# An electron trapped by its own polarisation: the Landau–Pekar model

An electron in a polar liquid polarises the liquid, and the polarisation attracts the electron. This guide derives the energy of the resulting bound state, the ratios between its parts, and two variational estimates of its size. At each **Predict** line, write down your answer before reading on.

## 1. Premises and conventions

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_{\rm vac}=1$. Energies are in hartree and lengths in bohr. The electron has a normalised wavefunction $\psi$, density $n=|\psi|^2$ and charge density $-n$. Define

$$
T=\tfrac12\int|\nabla\psi|^2\,d^3r,\qquad
\Phi(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad
J=\int n\,\Phi\,d^3r .
$$

The premises are these.

1. The liquid is an unbounded, homogeneous, isotropic and linear dielectric without a cavity. Its static relative permittivity is $\varepsilon_0$ and its optical one is $\varepsilon_\infty$, with $\varepsilon_0>\varepsilon_\infty\ge1$.
2. The fast, electronic polarisation follows the position of the electron at each moment. In a homogeneous liquid the energy of this response does not depend on that position, so it is absorbed in the zero of energy. The zero is an electron at rest in the liquid without slow polarisation.
3. The slow polarisation $\mathbf P$ is classical and static. It responds to the mean density $n$. Its kinetic energy is left out.
4. The electron moves with the free-electron mass.

The word "slow" labels the part of the polarisation tied to the positions and orientations of the molecules. It includes the electronic response that those positions and orientations induce.

## 2. How strongly does the slow polarisation respond?

Let $\mathbf D$ be the displacement field of the electron, with $\nabla\cdot\mathbf D=-4\pi n$. Since $\nabla^2\Phi=-4\pi n$, we have $\mathbf D=\nabla\Phi$. In a homogeneous dielectric of permittivity $\varepsilon$ the electric field is $\mathbf D/\varepsilon$, and the polarisation is

$$
\frac{\mathbf D-\mathbf D/\varepsilon}{4\pi}
=\Big(1-\frac1\varepsilon\Big)\frac{\mathbf D}{4\pi}.
$$

**Predict:** which combination of $\varepsilon_0$ and $\varepsilon_\infty$ governs the slow part?

The full equilibrium response has $\varepsilon=\varepsilon_0$, and the fast response alone has $\varepsilon=\varepsilon_\infty$. Their difference is the slow part:

$$
\mathbf P_{\rm eq}=\frac{\beta}{4\pi}\mathbf D,\qquad
\beta=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_0}>0 .
$$

## 3. The free energy before and after the liquid relaxes

The polarisation $\mathbf P$ carries the bound charge density $-\nabla\cdot\mathbf P$. The potential of the electron is $-\Phi$. Their interaction, after an integration by parts, is

$$
W_{\rm int}=\int(-\nabla\cdot\mathbf P)(-\Phi)\,d^3r=-\int\mathbf P\cdot\nabla\Phi\,d^3r=-\int\mathbf P\cdot\mathbf D\,d^3r .
$$

In a linear medium the free energy spent on creating $\mathbf P$ is quadratic. Write it as $W_{\rm pol}=\int P^2/(2\chi)\,d^3r$. At fixed $\mathbf D$, the sum $W_{\rm int}+W_{\rm pol}$ is stationary at $\mathbf P=\chi\mathbf D$. Section 2 therefore fixes $\chi=\beta/4\pi$, and the total free energy is

$$
F[\psi,\mathbf P]=T-\int\mathbf P\cdot\mathbf D\,d^3r+\frac{2\pi}{\beta}\int P^2\,d^3r .
$$

Completing the square gives

$$
F=T-\frac{\beta}{8\pi}\int D^2\,d^3r+\frac{2\pi}{\beta}\int\Big|\mathbf P-\frac{\beta}{4\pi}\mathbf D\Big|^2d^3r .
$$

The last term is non-negative and vanishes at $\mathbf P=\mathbf P_{\rm eq}$.

**Predict:** how is $\int D^2\,d^3r$ related to $J$?

For a localised density, $\Phi$ falls off as $1/r$ and $\nabla\Phi$ as $1/r^2$. The surface term $\oint\Phi\nabla\Phi\cdot d\mathbf S$ then vanishes at infinity, so

$$
\int D^2\,d^3r=\int|\nabla\Phi|^2d^3r=-\int\Phi\nabla^2\Phi\,d^3r=4\pi J .
$$

With the slow polarisation at equilibrium, the functional of $\psi$ is

$$
\boxed{G[\psi]=T[\psi]-\frac{\beta}{2}J[\psi]}
$$

Its two electrostatic parts follow from inserting $\mathbf P_{\rm eq}$:

$$
W_{\rm int}=-\beta J,\qquad W_{\rm pol}=+\frac{\beta}{2}J .
$$

Half of the attraction pays for polarising the liquid.

## 4. Stretch the wavefunction

By Lieb's theorem for this functional in three dimensions, a normalised minimiser exists and is unique up to translation and a constant phase. Compare any normalised $\psi$ with its scaled copies

$$
\psi_\lambda(\mathbf r)=\lambda^{3/2}\psi(\lambda\mathbf r),\qquad \lambda>0 .
$$

The prefactor preserves the norm.

**Predict:** what powers of $\lambda$ multiply $T$ and $J$?

Two derivatives give $T\to\lambda^2T$. One inverse distance gives $J\to\lambda J$. Hence

$$
G(\lambda)=\lambda^2T-\frac{\beta}{2}\lambda J,\qquad
\frac{dG}{d\lambda}=2\lambda T-\frac{\beta}{2}J .
$$

The second derivative $2T$ is positive, so the stationary point is a minimum:

$$
\lambda_*=\frac{\beta J}{4T},\qquad
G(\lambda_*)=-\frac{\beta^2J^2}{16\,T}. \tag{A}
$$

Formula (A) gives the best energy that a chosen shape can reach. For a wavefunction that already has its best scale, $\lambda_*=1$, and therefore

$$
\beta J=4T . \tag{B}
$$

The minimiser satisfies (B), since otherwise rescaling would lower its energy. Inserting (B) into $G$ gives

$$
G=T-2T=-T .
$$

## 5. The orbital energy is not the free energy

Minimise $G$ at fixed norm with a Lagrange multiplier $\epsilon$. The double integral $J$ contains the density twice, and its kernel is symmetric. A small change $\delta n$ therefore gives

$$
\delta J=2\int\Phi\,\delta n\,d^3r .
$$

**Predict:** does the electron move in the potential $-\tfrac12\beta\Phi$ or $-\beta\Phi$?

The factor 2 cancels the $\tfrac12$ in $G$. The stationarity condition is

$$
-\tfrac12\nabla^2\psi-\beta\Phi\,\psi=\epsilon\,\psi .
$$

Multiply by $\psi^*$ and integrate. With (B),

$$
\epsilon=T-\beta J=T-4T=-3T=3G .
$$

All parts can now be expressed through $G$:

| Quantity | Expression | At the minimum | Magnitude relative to $T$ |
|---|---|---|---|
| Kinetic energy | $T$ | $-G$ | 1 |
| Energy to polarise the liquid | $W_{\rm pol}=\beta J/2$ | $-2G$ | 2 |
| Orbital energy | $\epsilon=T-\beta J$ | $3G$ | 3 |
| Electron–polarisation energy | $W_{\rm int}=-\beta J$ | $4G$ | 4 |

This is the 1:2:3:4 rule. It concerns magnitudes: the first two entries are positive and the last two are negative.

The plot below shows these energies for scaled copies $\psi_\lambda$ of the minimiser, at fixed $\beta$ and with the slow polarisation at equilibrium for each $\lambda$, in units of the minimiser's kinetic energy. At $\lambda=1$ the free energy has its minimum, $-1$, and the other curves take the values 1, 2, $-3$ and $-4$. The sum of kinetic energy and $W_{\rm int}$, which equals the orbital energy at $\lambda=1$, is still falling there: the minimiser makes $G$ smallest, not this sum.

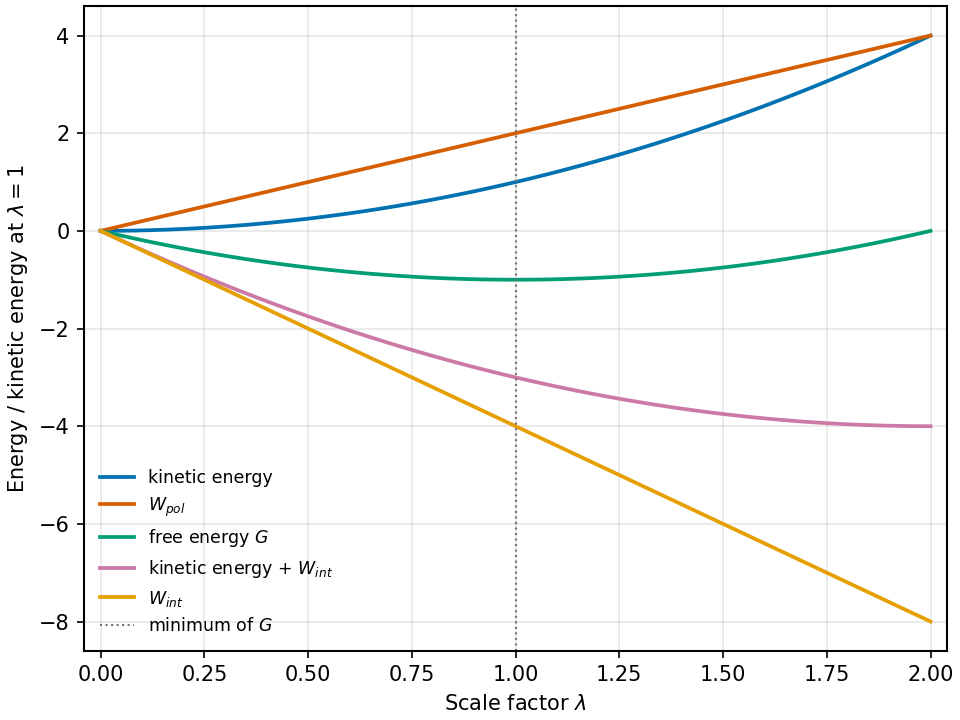

## 6. Remove the electron before the liquid can respond

Take the electron to the zero level of premise 2, far from its original site and at rest, while $\mathbf P$ stays frozen. The potential $-\beta\Phi$ vanishes at large distance, so no interaction energy remains.

**Predict:** is the cost $|G|$ or more?

The final state still contains the polarised liquid, with free energy $W_{\rm pol}=-2G$. The vertical cost is

$$
W_{\rm pol}-G=-2G-G=-3G=-\epsilon .
$$

When $\mathbf P$ afterwards relaxes to zero, the liquid releases $-2G$. The net cost of the two steps is $-G$, which is the cost of removal with the liquid in equilibrium at both ends. The orbital energy thus describes non-equilibrium removal, and $G$ describes equilibrium removal.

## 7. A 1s trial function

Choose

$$
\psi(r)=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r} .
$$

Since $|\nabla\psi|^2=\zeta^2\psi^2$, normalisation gives $T=\zeta^2/2$.

For the potential, write $\nabla^2\Phi=-4\pi n$ in radial form:

$$
\frac{d^2(r\Phi)}{dr^2}=-4\zeta^3r\,e^{-2\zeta r}.
$$

The product $r\Phi$ must vanish at $r=0$ and approach the total charge number 1 at infinity. The solution is

$$
\Phi(r)=\frac{1-(1+\zeta r)e^{-2\zeta r}}{r}.
$$

**Predict:** by dimensions $J$ is proportional to $\zeta$. What is the factor?

With $\int_0^\infty r^m e^{-ar}dr=m!/a^{m+1}$,

$$
\begin{aligned}
J&=4\zeta^3\int_0^\infty\left[r e^{-2\zeta r}-r e^{-4\zeta r}-\zeta r^2e^{-4\zeta r}\right]dr\\
&=4\zeta^3\left[\frac1{4\zeta^2}-\frac1{16\zeta^2}-\frac1{32\zeta^2}\right]=\frac58\,\zeta .
\end{aligned}
$$

The energy is a parabola in $\zeta$:

$$
G(\zeta)=\frac{\zeta^2}{2}-\frac{5\beta}{16}\zeta .
$$

Its minimum lies at

$$
\boxed{\zeta=\frac{5\beta}{16},\qquad G_{1s}=-\frac{25}{512}\beta^2}
$$

in hartree. The decimal coefficient is 0.04883. Varying $\zeta$ is a change of scale, so (B) and the 1:2:3:4 rule hold for this optimised function too. Its orbital energy is here the expectation value $T-\beta J$, because the 1s function does not solve the equation of section 5.

## 8. Remove the cusp

The potential $-\beta\Phi$ is finite at the origin, so the minimiser has zero slope there. The 1s function has slope $-\zeta\psi(0)$.

**Predict:** which linear term in front of the exponential removes the slope?

Use the unnormalised shape

$$
f(s)=(1+s+bs^2)e^{-s},\qquad s=\kappa r .
$$

Its derivative is $f'(s)=[(2b-1)s-bs^2]e^{-s}$, which vanishes at $s=0$. Define three radial integrals:

$$
\begin{aligned}
A&=\int_0^\infty s^2f^2\,ds=\frac74+\frac{21}{4}b+\frac{45}{8}b^2,\\
K&=\int_0^\infty s^2f'^2\,ds=\frac34+\frac34b+\frac98b^2,\\
U&=2\int_0^\infty s f(s)^2\left[\int_0^s t^2f(t)^2\,dt\right]ds .
\end{aligned}
$$

The form of $U$ follows because two concentric spherical shells interact through the inverse of the larger radius. The factor 2 counts both orderings of the radii. Expanding $f^2$ and integrating term by term makes $U$ a quartic in $b$,

$$
U=u_0+u_1b+u_2b^2+u_3b^3+u_4b^4 ,
$$

with these coefficients:

| $u_0$ | $u_1$ | $u_2$ | $u_3$ | $u_4$ |
|---|---|---|---|---|
| 1.31177 | 6.55884 | 14.7184 | 16.6168 | 8.16765 |

After normalisation,

$$
T=\frac{K\kappa^2}{2A},\qquad J=\frac{U\kappa}{A^2}.
$$

Formula (A) removes $\kappa$:

$$
G=-C(b)\,\beta^2,\qquad C(b)=\frac{U^2}{8KA^3}.
$$

Maximising $C$ over $0\le b\le1$ gives $b=$ 0.452 and $C=$ 0.0543. Thus the improved estimate is $G=-C\beta^2$ with this $C$, in hartree. By the variational principle, the exact minimum of $G[\psi]$ is no higher than this value. The improved binding is 11.1 percent larger than the 1s binding.

## 9. Numerical illustration: an electron in an ammonia-like liquid

Consider a model polar liquid standing in for liquid ammonia. Its permittivities are assumed to be $\varepsilon_\infty=$ 1.8 and $\varepsilon_0=$ 20. The results belong to this model and its premises.

**Predict:** which removal energy is larger, the vertical or the equilibrium one, and by what factor?

The response parameter is $\beta=$ 0.506. The 1s exponent is $\zeta=$ 0.158 per bohr. The mean distance of the electron from the centre is

$$
\langle r\rangle=4\zeta^3\int_0^\infty r^3e^{-2\zeta r}dr=\frac{3}{2\zeta},
$$

which is 5.02 Å. The energies of the optimised 1s state are:

| Quantity | Value / eV |
|---|---|
| Free energy $G_{1s}$ | −0.340 |
| Kinetic energy $T$ | 0.340 |
| Energy to polarise the liquid $W_{\rm pol}$ | 0.679 |
| Orbital energy $\epsilon$ | −1.02 |
| Electron–polarisation energy $W_{\rm int}$ | −1.36 |

Vertical removal to the zero level costs 1.02 eV. Relaxation of the liquid then returns 0.679 eV, which leaves the equilibrium cost of 0.340 eV. The vertical cost is three times the equilibrium cost.

The cusp-free function of section 8 lowers the free energy to −0.377 eV. Its vertical removal energy, again three times the binding, is 1.13 eV.